Appendix: Potential overlap in a slit pore, with O₂ between boron nitride sheets

1. Model and conventions

Two parallel boron nitride sheets held apart by pillars form a gallery. In the model, each sheet is a smooth plane of interaction sites with areal density n, the pillars exert no force on the molecule, and O₂ is a single spherical site. A molecular site and a wall site at distance r have the energy 4ε[(σ/r)¹² − (σ/r)⁶], with the same ε and σ for all wall sites. The energy is zero at infinite separation.

Three lengths must be kept apart:
• z is the distance from the centre of the molecule to the plane through the nuclei of a sheet.
• H is the distance between the two planes of nuclei.
• w = H − d is the accessible width, where d is the diameter assigned to a wall atom.

The assumed parameters are σ = 0.33 nm, d = 0.34 nm and a one-wall well depth D = 100 meV.

A ring of radius R in the sheet contains 2πnR dR sites, and r² = R² + z² gives R dR = r dr. Integration over r from z to infinity yields the 10-4 potential of one wall:

(1) u(z) = 2πnεσ²[(2/5)(σ/z)¹⁰ − (σ/z)⁴]

Its slope vanishes at z = σ, where u = −D with D = (6/5)πnεσ². Therefore

(2) u(z) = (5D/3)[(2/5)(σ/z)¹⁰ − (σ/z)⁴]

The question is which H gives a well twice as deep as that of one wall.

2. Wrong attempt (the answer reached here is false)

Each wall has its minimum at distance σ. The two minima coincide at the middle if the slit is 2σ wide. The width of the slit is the free space between the wall atoms, so

(3) w = 2σ

The pillars must then set H = 2σ + d = 1.00 nm, and the well at the middle has depth 2D = 200 meV.

3. The symptom

At H = 1.00 nm the middle lies 0.500 nm from each plane of nuclei. Equation (2), doubled for two walls, gives −61.2 meV there. The supposedly doubled well is shallower at the middle than the well of a single wall.

4. The faulty line

Line (3) is at fault. The distance z in equation (1) starts at the nuclei, so the distances from the molecule to the two walls add up to H. They do not add up to w. Setting both distances equal to σ gives H = 2σ, which means w = 2σ − d.

5. Mended derivation

Let x be the displacement from the midplane and a = H/2. For |x| < a the total potential is

(4) V(x) = u(a + x) + u(a − x)

Doubling. Each term is at least −D, so V ≥ −2D. Equality requires both distances to be σ, hence x = 0 and H = 2σ.

Merging. At the centre V′(0) = 0 and V″(0) = 2u″(a), with

(5) u″(z) = (20D/3σ²)[11(σ/z)¹² − 5(σ/z)⁶]

This is positive for z < c and negative for z > c, where c = (11/5)^(1/6) σ. For H > 2c the centre is a local maximum. Since V rises without bound at both walls, a minimum lies on each side of the centre.

For H < 2c the centre is the one minimum. To show this, take 0 < x < a and use V′(x) = u′(a + x) − u′(a − x), where u′ is negative below σ and positive above it.
• If a − x < σ ≤ a + x, the signs give V′ > 0.
• If both distances are below σ, u′ increases with z there, and again V′ > 0.
• If both are at least σ, they lie below 2c − σ = 1.28 σ. The fourth derivative of u is (40D/σ⁴)[22·13(σ/z)¹⁴ − 35(σ/z)⁸], which is positive up to z = 1.42 σ. Thus u″ is convex on this range, V″(x) ≥ 2u″(a) > 0, and V′ rises from zero.

By symmetry V′ < 0 for x < 0. The two minima therefore merge at H = 2(11/5)^(1/6) σ = 2.28 σ.

Sign change. The central potential is

(6) V(0) = (10D/3)(σ/a)⁴[(2/5)(σ/a)⁶ − 1]

It is positive for H < 2(2/5)^(1/6) σ = 1.72 σ.

For the model gallery the three nucleus-to-nucleus widths are:
• doubled depth: H = 0.660 nm
• merging of the minima: H = 0.753 nm
• zero central potential: H = 0.567 nm

6. Size of the error

The wrong attempt sets H = 1.00 nm instead of 0.660 nm. The excess is d = 0.34 nm, or 52 percent of the correct width. The wrong gallery is wider than 2c, so its minima lie off centre. Minimising equation (4) gives them a depth of 110 meV, against the promised 200 meV. In this model the slip overstates the well depth by 90.2 meV.

The two curves part at H = 0.753 nm, beyond which the minimum of V(x) lies off centre and is deeper than V(0). Both energies are plotted against H for σ = 0.33 nm and D = 100 meV, and the wrong width is marked for d = 0.34 nm. At H = 2σ both curves reach their lowest value, −2D, whereas at H = 2σ + d the central potential lies above −D and the minimum only a little below it.

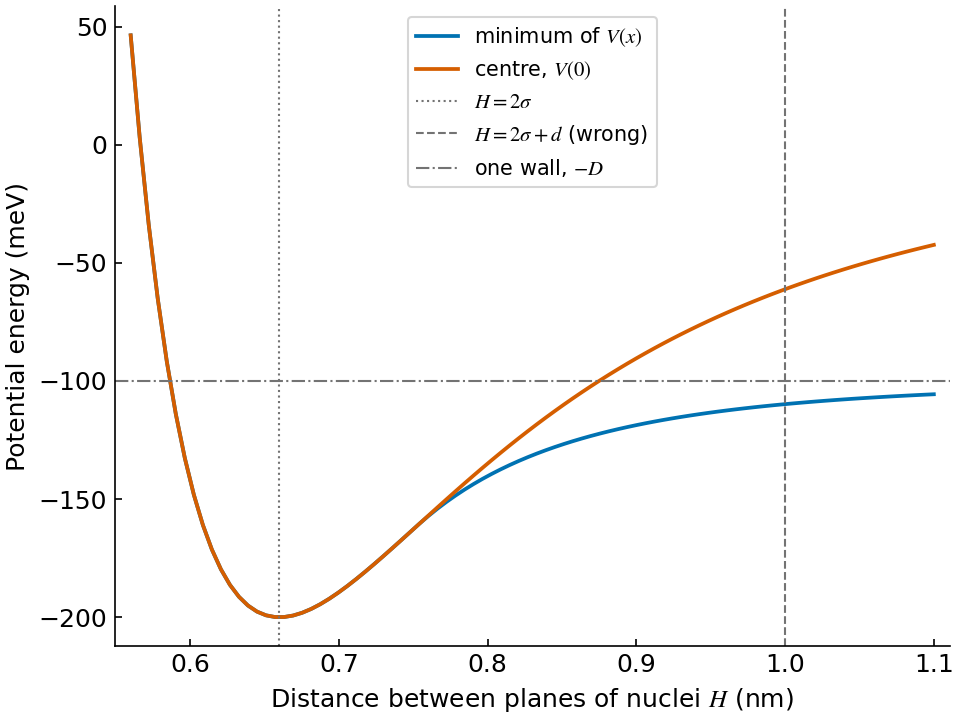

